\section*{Where a gas blister under the multilayer stops}

I consider a circular blister of radius $a$ between a rigid substrate and the full 50-period multilayer stack above it. The blister holds $N$ gas molecules at temperature $T$. I want the radius at which slow growth stops, and I derive it twice: first from the total free energy without solving for the blister's shape, then from the force balance of the film and the energy released at its edge.

\subsection*{Model and conventions}

I replace the stack by a homogeneous, isotropic thin plate of thickness $h$, Young modulus $E$ and Poisson ratio $\nu$. Its bending rigidity is
\begin{equation}
D=\frac{Eh^3}{12(1-\nu^2)} .
\label{eq:D}
\end{equation}
The deflection $w(r)$ is positive away from the substrate, and primes denote derivatives with respect to $r$. The plate has no initial stress and bends with small deflection, so I keep bending energy and drop stretching energy. The bonded film outside the blister stays flat, which clamps the edge:
\begin{equation}
w(a)=0,\qquad w'(a)=0 .
\label{eq:clamp}
\end{equation}
Smoothness at the centre gives $w'(0)=0$.

The gas is ideal, keeps its $N$ molecules and stays at $T$. The cavity has no volume before the film lifts, and the pressure above the film is zero. The pressure $p$ that loads the film is therefore the full gas pressure, with $pV=NkT$, where $V$ is the volume under the lifted film. Separating unit area of film from substrate costs the adhesion energy $G$, which is the same at every point of the interface.

The claim to derive is
\begin{equation}
\boxed{\,a_*=\sqrt{\frac{3NkT}{2\pi G}}\,}
\label{eq:result}
\end{equation}
Neither $D$ nor $h$ appears in it.

\subsection*{Route 1: free energy and scaling}

I start from the bending energy of an axisymmetric plate,
\begin{equation}
U=\frac D2\int_0^a\left[\left(w''+\frac{w'}r\right)^2-2(1-\nu)\frac{w'w''}r\right]2\pi r\,dr .
\label{eq:bend}
\end{equation}
The second term contains $\int_0^a w'w''\,dr=\tfrac12[w'(a)^2-w'(0)^2]$, which vanishes for the clamped plate. The first term remains.

I now separate size from shape. With $\rho=r/a$, I write
\begin{equation}
w(r)=\frac V{a^2}f(\rho),\qquad 2\pi\int_0^1 f(\rho)\,\rho\,d\rho=1 .
\label{eq:scale}
\end{equation}
The curvature then scales as $V/a^4$, its square as $V^2/a^8$, and the area element supplies a factor $a^2$. The gas energy depends on $V$ and the adhesion cost on $a$, so at fixed $V$ and $a$ the shape $f$ minimises the bending energy alone. The minimum has the form
\begin{equation}
U(V,a)=c\,\frac{DV^2}{a^6},
\label{eq:U}
\end{equation}
where $c$ is a positive pure number. It cannot be zero: zero bending energy would require $f''+f'/\rho=0$, and with the clamped edge this forces $f=0$, against the unit-volume condition. I do not need the value of $c$.

At constant $T$ and $N$, the volume-dependent part of the ideal-gas free energy is $-NkT\ln V$. With a fixed reference volume $V_0$, the free energy of film, gas and interface is, up to a constant,
\begin{equation}
F(V,a)=c\,\frac{DV^2}{a^6}-NkT\ln\frac V{V_0}+\pi a^2G .
\label{eq:F}
\end{equation}

At fixed $a$, $F$ is strictly convex in $V$. Its minimum is mechanical equilibrium between film and gas:
\begin{equation}
\frac{\partial F}{\partial V}=0
\quad\Longrightarrow\quad
V^2=\frac{NkT\,a^6}{2cD},\qquad U=\frac{NkT}2 .
\label{eq:V}
\end{equation}
The elastic energy is thus the same at every radius. The volume grows as $a^3$, so $\ln V$ equals $3\ln a$ plus a constant. I insert this into \eqref{eq:F} and differentiate:
\begin{equation}
\frac{dF}{da}=-\frac{3NkT}a+2\pi aG .
\label{eq:dF}
\end{equation}
Setting this to zero gives \eqref{eq:result}. The rigidity and the number $c$ entered the additive constant in $\ln V$, and the derivative removed them.

The second derivative,
\begin{equation}
\frac{d^2F}{da^2}=\frac{3NkT}{a^2}+2\pi G>0,
\end{equation}
shows that the stationary point is a minimum. Below $a_*$ growth lowers $F$; above $a_*$ it would raise $F$. A blister that starts smaller than $a_*$ and grows slowly therefore stops there. At that point the adhesion cost is $\pi a_*^2G=\tfrac32NkT$, three times the elastic energy.

\subsection*{Route 2: plate equation and edge release}

Here I solve for the shape and ask what happens at the edge. Vertical force balance on the disc inside radius $r$ equates the pressure force $\pi r^2p$ to the shear force on its rim. For the bent plate this reads
\begin{equation}
D\frac d{dr}\left[\frac1r\frac d{dr}(rw')\right]=\frac{pr}2 .
\label{eq:plate}
\end{equation}
Two integrations, with $w'$ finite at the centre and zero at the edge, give
\begin{equation}
w'=-\frac{p\,r(a^2-r^2)}{16D} .
\end{equation}
A third integration, with $w(a)=0$, gives
\begin{equation}
w=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{pa^4}{64D} .
\label{eq:shape}
\end{equation}
From this shape I take the volume and the radial curvature at the edge:
\begin{equation}
V=2\pi\int_0^a w\,r\,dr=\frac{\pi a^2w_0}3,\qquad
\kappa=w''(a)=\frac{8w_0}{a^2} .
\label{eq:edge}
\end{equation}
The circumferential curvature $w'/r$ vanishes at the edge, so the radial bending moment there has magnitude $M=D\kappa$.

Next I let the edge advance by a small distance $\delta$ and count energies per unit length of edge, to first order in $\delta$. The newly freed strip was flat and now has curvature $\kappa$, so it stores $\tfrac12D\kappa^2\delta$. Its inner end has turned through the angle $\kappa\delta$, and the rest of the film has done the work $M\kappa\delta=D\kappa^2\delta$ on it. The inner end has risen by $\tfrac12\kappa\delta^2$, so the work of the shear force is of second order. The pressure work on the strip itself is of higher order still. The energy released per unit newly separated area is the work supplied minus the energy stored:
\begin{equation}
g=D\kappa^2-\frac12D\kappa^2=\frac12D\kappa^2=\frac{32Dw_0^2}{a^4} .
\label{eq:g}
\end{equation}

The edge is in equilibrium when $g=G$, that is, when $Dw_0^2=Ga^4/32$. The ideal-gas law closes the problem. With $p=64Dw_0/a^4$ from \eqref{eq:shape} and $V$ from \eqref{eq:edge},
\begin{equation}
NkT=pV=\frac{64\pi Dw_0^2}{3a^2}=\frac{2\pi}3Ga^2 .
\label{eq:close}
\end{equation}
Solving for $a$ gives \eqref{eq:result} again.

For stability I keep $N$ fixed and leave $a$ free. The first two equalities of \eqref{eq:close} give $Dw_0^2=3a^2NkT/(64\pi)$, and \eqref{eq:g} becomes
\begin{equation}
g(a)=\frac{3NkT}{2\pi a^2} .
\label{eq:ga}
\end{equation}
The release falls as the blister grows. It exceeds $G$ below $a_*$ and is smaller than $G$ above it, so the advancing edge stops at $a_*$.

\subsection*{What the stiffness does change}

Rigidity drops out of the radius but not out of the height or the pressure. At the stopping point,
\begin{equation}
w_0=a_*^2\sqrt{\frac G{32D}},\qquad
p=\frac{8\sqrt{2DG}}{a_*^2} .
\label{eq:heightpressure}
\end{equation}
Doubling $h$ at fixed $E$, $\nu$, $N$, $T$ and $G$ multiplies $D$ by 8. The blister then has the same radius, a height smaller by the factor $2\sqrt2$ and a pressure larger by the same factor.

The result also fixes the number of gas molecules per unit blister area:
\begin{equation}
\frac N{\pi a_*^2}=\frac{2G}{3kT} .
\label{eq:density}
\end{equation}
This density does not depend on $N$. Four times as many molecules occupy four times the area, and the radius doubles.

\subsection*{A model case}

I assume a period of 7 nm, $E=$ 200 GPa, $\nu=$ 0.25, $G=$ 0.05 J/m$^2$ and $N=$ 4 × 10⁸. The 50 periods give $h=$ 350 nm. At 300 K the model gives:

\begin{itemize}
\item stopping radius $a_*=$ 3980 nm;
\item centre height $w_0=$ 22.7 nm;
\item gas pressure $p=$ 4.41 MPa;
\item areal density 8.05 molecules per nm$^2$.
\end{itemize}

The height is below one tenth of the thickness, and the radius is more than ten times the thickness.

The plot below shows the free energy \eqref{eq:F} in units of $NkT$ against the radius, with film and gas in mechanical equilibrium at each $a$ and $V_0=1$ µm$^3$. The Young modulus is 100, 200 or 400 GPa, while $h$, $\nu$, $G$, $N$ and $T$ keep the values of the model case. A stiffer film shifts the whole curve upwards, but the minimum stays at $a_*$.

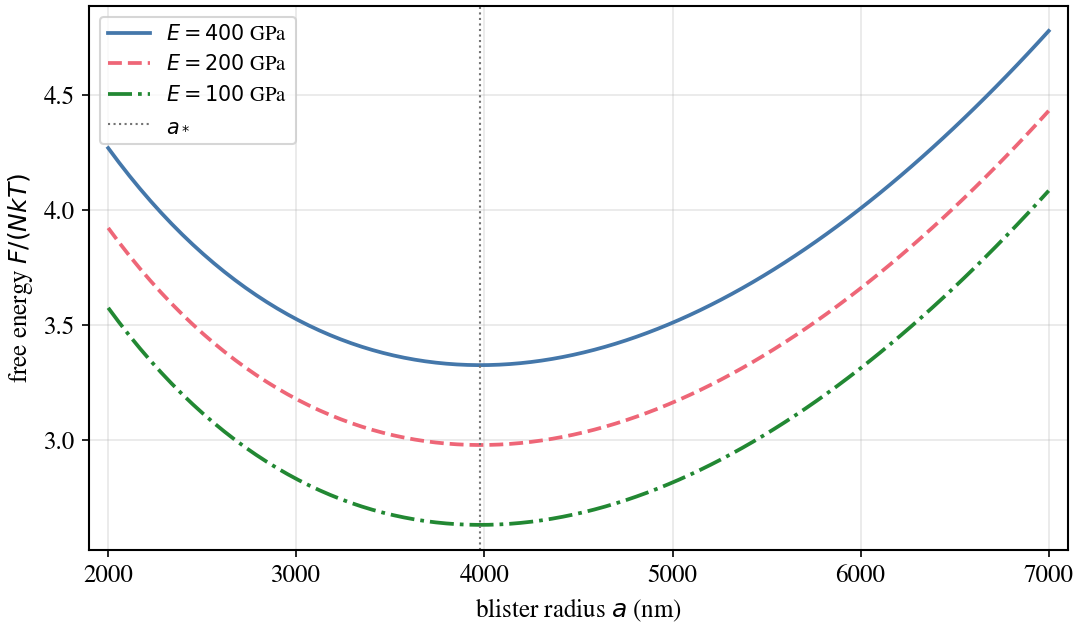

I can bound the stretching energy that I dropped. For the shape \eqref{eq:shape}, I hold the in-plane displacement at zero. This is an admissible trial state, so its stretching energy $U_s$ is an upper bound for that shape. The radial strain is $w'^2/2$ and the circumferential strain is zero, hence
\begin{equation}
U_s=\frac{3D}{2h^2}\int_0^a w'^4\,2\pi r\,dr,\qquad
\frac{U_s}U=\frac{12}{35}\left(\frac{w_0}h\right)^2 ,
\label{eq:stretch}
\end{equation}
where $U=\tfrac12pV$ is the bending energy. For the model case the ratio is 0.00144.

\subsection*{What each route assumes}

\textbf{Both routes} use a blister that stays circular as it grows, a rigid substrate, a clamped and initially unstressed thin plate, small-deflection bending, a fixed amount of ideal gas at constant temperature, zero outside pressure and a uniform $G$. Both take growth to be slow, so that film and gas are in mechanical equilibrium at each radius and no kinetic energy carries the edge past $a_*$.

\textbf{Route 1} assumes in addition that the whole system can be described by one free energy. From the elasticity it takes the scaling $U\propto DV^2/a^6$. The exponent 6 makes $V$ grow as $a^3$, and this is the origin of the factor 3 in \eqref{eq:result}. The deflection profile, the edge moment and the value of $c$ are not used.

\textbf{Route 2} assumes a sharp edge, with flat bonded film on one side and free plate on the other, and an advance governed by the local balance $g=G$. It needs the solved profile, because both the edge curvature and the volume enter. It uses the gas law for the pressure, but no gas free energy and no minimisation over the radius.

The two routes meet in the number $c$. Route 2 gives $U=\tfrac12pV=32\pi Dw_0^2/(3a^2)$, and with $V=\pi a^2w_0/3$ this is \eqref{eq:U} with $c=96/\pi$. Differentiating that energy at fixed $V$ then reproduces the edge release:
\begin{equation}
-\frac1{2\pi a}\left(\frac{\partial U}{\partial a}\right)_V=\frac{3U}{\pi a^2}=\frac{32Dw_0^2}{a^4}=g .
\end{equation}